## How dephasing in a field gradient responds to changes of the dot

An electron spin in the gradient of a micromagnet precesses at a rate that depends on position, so electric noise that moves the electron dephases the spin. In which direction, and by how much, do the dephasing times change when the gradient, the confinement, the mass, the orientation or the noise is altered?

### From field noise to frequency noise

Consider an electron of charge $-e$, isotropic in-plane effective mass $m$ and constant $g$ factor, occupying a single valley. The dot is harmonic, with frequency $\omega_0$ along its soft axis $x$ and $\omega_1>\omega_0$ along $y$. The magnetic field enters the model through the Zeeman term of its longitudinal component $B_z=B_0+bx$, and a spatially uniform noise field $E(t)$ acts along $x$. The $y$ motion separates, leaving

$$H=\frac{p_x^2}{2m}+\frac12 m\omega_0^2x^2+eEx+\frac12 g\mu_B(B_0+bx)\sigma_z .$$

For $\sigma_z=\pm1$ the coefficient of $x$ is $F_\pm=eE\pm g\mu_Bb/2$. Completing the square lowers the orbital levels by $F_\pm^2/(2m\omega_0^2)$. We take the noise and the control pulses to be slow on the scale $1/\omega_0$, so that the electron follows its orbital ground state. The difference of the two ground energies, divided by $\hbar$, is

$$\omega=\frac{g\mu_BB_0}{\hbar}-\kappa E,\qquad \kappa=\frac{g\mu_B\,b\,e}{\hbar\, m\omega_0^2}. \tag{1}$$

This is the Zeeman frequency at the displaced position $x_0=-eE/(m\omega_0^2)$. With two-sided spectra, $S_E(\Omega)=\int dt\,e^{i\Omega t}\langle E(t)E(0)\rangle$, the fluctuations of $\omega$ obey

$$S_\omega(\Omega)=\kappa^2S_E(\Omega). \tag{2}$$

### From frequency noise to dephasing times

Let $E$ be stationary and Gaussian with zero mean. The random phase is $\phi=-\kappa\int_0^t\eta(t')E(t')\,dt'$, where $\eta=1$ for free (Ramsey) evolution. In a Hahn echo, a pulse much shorter than $t$ reverses the sign of $\eta$ at $t/2$. The coherence is $e^{-\chi}$, with

$$\chi=\frac{\langle\phi^2\rangle}{2}=\frac{\kappa^2}{2\pi}\int_0^\infty S_E(\Omega)\,|Y(\Omega)|^2\,d\Omega,\qquad Y=\int_0^t\eta\,e^{i\Omega t'}dt'. \tag{3}$$

Here $|Y|^2=4\sin^2(\Omega t/2)/\Omega^2$ for Ramsey evolution and $16\sin^4(\Omega t/4)/\Omega^2$ for the echo.

Assume $1/f$ noise, $S_E=\pi A^2/|\Omega|$ for $\Omega_l<|\Omega|<\Omega_h$ and zero elsewhere, so that $A^2$ is the field variance per unit of $\ln\Omega$. We work in the limit $\Omega_l\ll1/t\ll\Omega_h\ll\omega_0$ and define each dephasing time by $\chi=1$. For the echo, $\int_0^\infty u^{-3}\sin^4u\,du=\ln2$ gives $\chi=\tfrac12(\kappa At)^2\ln2$, hence

$$T_2=\frac{\sqrt{2/\ln2}}{|\kappa|A}. \tag{4}$$

For Ramsey evolution, with $a=\Omega_lt/2$,

$$\chi=\frac{(\kappa At)^2}{2}\int_a^\infty\frac{\sin^2u}{u^3}\,du=\frac{(\kappa At)^2}{2}\left[\frac{\sin^2a}{2a^2}+\frac{\sin2a}{2a}-\mathrm{Ci}(2a)\right],$$

where Ci is the cosine integral. For $a\ll1$ the condition $\chi=1$ becomes

$$(\kappa AT_2^*)^2L=2,\qquad L=\ln\frac{1}{\Omega_lT_2^*}+\frac32-\gamma, \tag{5}$$

with $\gamma$ Euler's constant.

Suppose a change multiplies $|\kappa|A$ by $s$ at fixed $\Omega_l$. Logarithmic differentiation of (5) gives $2\,d\ln(|\kappa|A)+(2-1/L)\,d\ln T_2^*=0$. Holding $L$ at its initial value in this relation, we obtain the response rules

$$T_2\to\frac{T_2}{s},\qquad T_2^*\to T_2^*\,s^{-p},\qquad p=\frac{2L}{2L-1}. \tag{6}$$

The Ramsey time responds more strongly than the echo time, $p>1$, because a longer evolution narrows the band between $\Omega_l$ and $1/t$ in which the noise acts as a static detuning.

### The reference dot

Take a model dot with the assumed parameters $m/m_e$ = 0.2, $g$ = 2, $\hbar\omega_0$ = 1 meV, $\hbar\omega_1$ = 3 meV and $b$ = 0.1 mT/nm. The assumed noise has $A$ = 10 V/m and $\Omega_l/2\pi$ = 0.1 Hz.

A field of size $A$ displaces the electron by 0.00381 nm and shifts the spin frequency by $\kappa A/2\pi$ = 10.7 kHz. Equations (4) and (5) give $T_2$ = 25.3 μs and $T_2^*$ = 5.75 μs, with $L$ = 13.5 and $p$ = 1.039. Since $\Omega_lT_2$ = 1.6 × 10⁻⁵ and $\omega_0T_2^*$ = 8.7 × 10⁶, there is room for an $\Omega_h$ that satisfies the assumed ordering of frequencies.

### Predictions

**Halve the gradient.** The electron moves as before, but each displacement changes its Zeeman energy half as much. Thus $s=1/2$: $S_\omega$ falls fourfold, $T_2$ doubles and $T_2^*$ more than doubles. Reversing $b$ or changing $B_0$ leaves $\kappa^2$, and hence both times, unchanged.

**Double $\omega_0$.** The spring constant $m\omega_0^2$ is four times larger, so the same force moves the electron a quarter as far. Thus $s=1/4$, $S_\omega$ falls by a factor of 16, and $T_2$ quadruples. Changing $\omega_1$ instead has no effect, because the $y$ motion separates.

**Double the mass.** The sign of the response depends on what is held fixed. At fixed potential, the spring constant is unchanged and $s=1$: the balance of forces does not involve the mass. At fixed level spacing $\hbar\omega_0$, the spring constant doubles and $s=1/2$. At fixed dot size $\ell=\sqrt{\hbar/m\omega_0}$, the spring constant $\hbar^2/(m\ell^4)$ halves, so $s=2$ and both times shorten.

**Turn the dot.** Rotate the soft axis by $\theta$, keeping the noise field and the gradient along $x$. The field components $E\cos\theta$ and $-E\sin\theta$ along the two principal axes now push against different springs. Projecting the two displacements back onto $x$ gives

$$s=\cos^2\theta+\frac{\omega_0^2}{\omega_1^2}\sin^2\theta .$$

Part of the force acts on the stiffer spring, so both times lengthen. For the reference dot, $s=5/9$ at $\theta=\pi/4$ and $s=1/9$ at $\theta=\pi/2$.

**Double the noise power.** Doubling $A^2$ gives $s=\sqrt2$. The echo time falls by $\sqrt2$, and the Ramsey time by a larger factor.

**Admit slower noise.** Divide $\Omega_l$ by $n$ = 1000 at fixed $A$. The echo cancels the added quasi-static noise, and (4) is unchanged. Ramsey evolution accumulates it: neglecting the shift of $T_2^*$ inside the logarithm, $L$ grows by $\ln n$. The predicted $T_2^*$ is therefore shorter by the factor $\sqrt{L/(L+\ln n)}$ = 0.813.

### Calculation

For each change we recompute $|\kappa|A$, evaluate (4), and solve (5) numerically. The column of predicted $T_2^*$ uses (6), except in the last row, which uses the factor just found. All times are in μs.

| Change | $s$ | $T_2$ | $T_2^*$ predicted | $T_2^*$ from (5) |
|---|---|---|---|---|
| None | 1 | 25.3 | – | 5.75 |
| $b$ halved | 0.500 | 50.7 | 11.8 | 11.8 |
| $\omega_0$ doubled | 0.250 | 101 | 24.3 | 24.4 |
| $m$ doubled, potential fixed | 1 | 25.3 | 5.75 | 5.75 |
| $m$ doubled, $\omega_0$ fixed | 0.500 | 50.7 | 11.8 | 11.8 |
| $m$ doubled, $\ell$ fixed | 2 | 12.7 | 2.80 | 2.80 |
| Dot turned by $\pi/4$ | 0.556 | 45.6 | 10.6 | 10.6 |
| Dot turned by $\pi/2$ | 0.111 | 228 | 56.4 | 56.9 |
| $A^2$ doubled | 1.41 | 17.9 | 4.01 | 4.02 |
| $\Omega_l$ divided by $n$ | 1 | 25.3 | 4.68 | 4.65 |

Every change has the predicted sign, and the predicted Ramsey times agree with the solutions of (5) to within 1%.

### Changing the shape of the spectrum

Equation (2) scales the noise by the same factor at every frequency, but the resulting gain in time depends on the spectrum. Let $S_E\propto|\Omega|^{-\alpha}$ with $-1<\alpha<3$, the range in which the echo integral converges without cutoffs. Substituting $u=\Omega t/4$ in (3) gives $\chi\propto\kappa^2t^{1+\alpha}$, so

$$T_2\propto|\kappa|^{-2/(1+\alpha)}\propto\left(\frac{m\omega_0^2}{|b|}\right)^{2/(1+\alpha)} .$$

A smaller $\alpha$ makes $\chi$ grow more slowly with time, so a given reduction of $|\kappa|$ yields a larger gain. For white noise, $S_E=S_0$, the integral $\int_0^\infty u^{-2}\sin^4u\,du=\pi/4$ gives $\chi=\kappa^2S_0t/2$. Choose $S_0$ so that the reference dot again has $T_2$ = 25.3 μs. Doubling $\omega_0$ then lengthens $T_2$ by a factor of 16, to 406 μs, whereas under $1/f$ noise the same change gives a factor of 4, to 101 μs.

The dephasing times are plotted on logarithmic axes against $\omega_0$, in units of its reference value $\omega_0^{\mathrm{ref}}$, with $m$, $g$, $b$ and each noise spectrum held fixed. The two echo times coincide at the reference dot by the choice of $S_0$, but $T_2$ grows as $\omega_0^4$ under white noise and only as $\omega_0^2$ under $1/f$ noise. The Ramsey time for $1/f$ noise, solved from (5), lies below the corresponding echo time and rises slightly more steeply, with slope $2p$ = 2.08 at the reference dot.

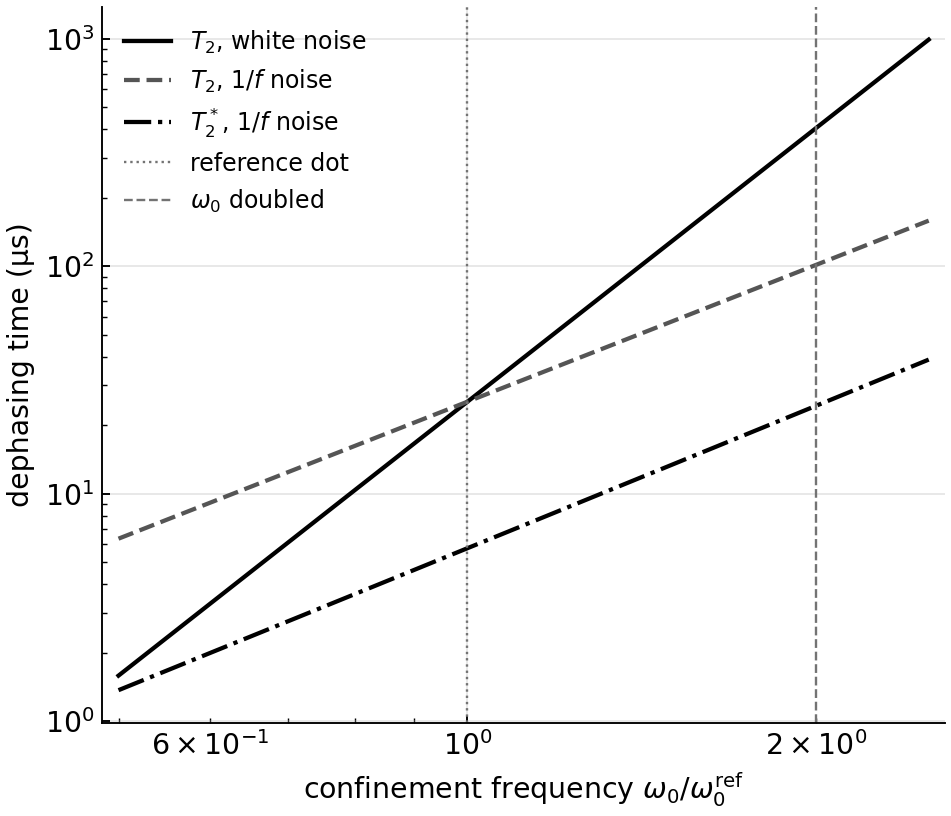

